The zero-width premise in the quadratic yield of a cylindrical thermal spike

Y = F²/(8πκC²) ∫₀^∞ J(T)/T³ dT

Conventions. One impact deposits energy F per unit length, at t = 0, along a line normal to the surface. C is the heat capacity per volume and κ the thermal diffusivity, both constant. The target starts at T = 0, so T is the absolute temperature. Heat flows radially, and emission removes no heat. J(T) is the number of atoms leaving per area and time, and Y is the number leaving per impact. The premise examined here is that the heated line has no width.

Comment 1, on "line source". Give the deposit a Gaussian profile exp(−r²/s²) instead. The heat equation then has the solution

T(r,t) = F/(πCw) · exp(−r²/w), with w = s² + 4κt.

Integrating C·T over the cross-section returns F at every t. The line source is the case s = 0, so the width enters through the starting value of w and nowhere else.

Comment 2, on the origin of 1/T³. At a given w, the surface hotter than T is a disc of area πw ln[F/(πCwT)]. The ring between T and T + dT therefore has area πw dT/T. It exists as long as w < F/(πCT). Since dt = dw/(4κ), the area-time spent per dT is

(1/T) ∫ πw dw/(4κ), taken from w = s² to w = F/(πCT),
= F²/(8πκC²) · (1/T)(1/T² − 1/Tₘ²), with Tₘ = F/(πCs²).

Tₘ is the initial temperature on the axis. Multiplying by J(T) and integrating gives

Y = F²/(8πκC²) ∫₀^Tₘ J(T) (1/T³ − 1/(T Tₘ²)) dT.

For s → 0, Tₘ goes to infinity and the opening formula returns, provided its integral converges. If J, κ and C do not depend on F, that integral is a constant and Y scales as F². With s > 0, F also sits inside Tₘ, and the pure square is lost.

Comment 3, on the choice of J. The size of the correction requires a flux law. Take J = J₀ exp(−U/kT), with constant J₀ and surface barrier U, where k is Boltzmann's constant. For zero width the integral is J₀(k/U)², so

Y₀ = F²J₀k²/(8πκC²U²).

With x = U/(kTₘ) = πCs²U/(kF) and v = U/(kT), the finite width gives

Y/Y₀ = ∫ₓ^∞ (v − x²/v) e⁻ᵛ dv = (1 + x)e⁻ˣ − x²E₁(x),

where E₁(x) = ∫ₓ^∞ e⁻ᵛ/v dv. Both κ and J₀ have cancelled.

Comment 4, on the first correction. For small x, E₁(x) = −γ − ln x + x − …, where γ is Euler's constant. Hence

Y/Y₀ = 1 − x²[ln(1/x) + 1/2 − γ] − (2/3)x³ + …

The term x²/2 comes from the missing temperatures above Tₘ. The rest of the x² term comes from the shortened time spent at temperatures below Tₘ. Because x is proportional to s², the leading correction varies as s⁴ ln(1/s), not as s².

Comment 5, on Bi₃⁺ striking silver. The numbers belong to a model of this impact. Its assumed parameters are C = 2.5 J/(cm³ K), U = 3 eV, s = 1 nm and a deposit of 3 keV/nm per bismuth atom. The three atoms are assumed to add their deposits on one axis, so F = 9 keV/nm. Then Tₘ = 1.84 × 10⁵ K and x = 0.190.

The first correction lowers the yield by 5.70 %. The full expression lowers it by 6.14 %, so the first correction supplies more than nine tenths of the change.

Comment 6, on the sensitivity to s. Let the assumed width be 2 nm, with all else unchanged. Now x = 0.758. The first correction gives a reduction of 11.5 %, whereas the full expression gives 36.9 %, more than three times as much. At this width the full expression has to be used.

The full yield ratio falls steadily as the deposit widens, while the first correction follows it closely only at small s, then passes through a minimum and turns back up. The curves show Y/Y₀ against s for the Bi₃⁺ model, with F = 9 keV/nm, C = 2.5 J/(cm³ K) and U = 3 eV held fixed.

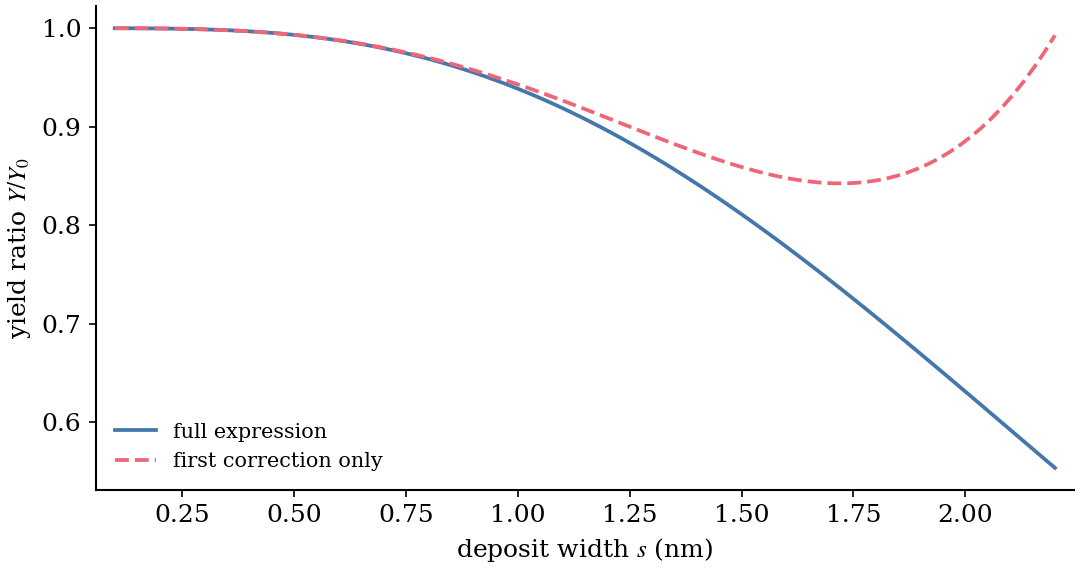

Comment 7, on the exponent. Differentiation at fixed s gives

d ln Y/d ln F = 2 + 2x²E₁(x)/(Y/Y₀).

The added term is positive, so the yield rises faster than F². For the Bi₃⁺ model with s = 1 nm the local exponent is 2.10.

Compare one bismuth atom with the same s. Its F is one third as large, and its x three times as large. The zero-width formula predicts a yield ratio Y(Bi₃⁺)/Y(Bi⁺) of 9, while the finite width gives 11.5. Within this model, a ratio above 9 needs no change in the flux law: the finite width reduces the single-atom yield by the larger fraction.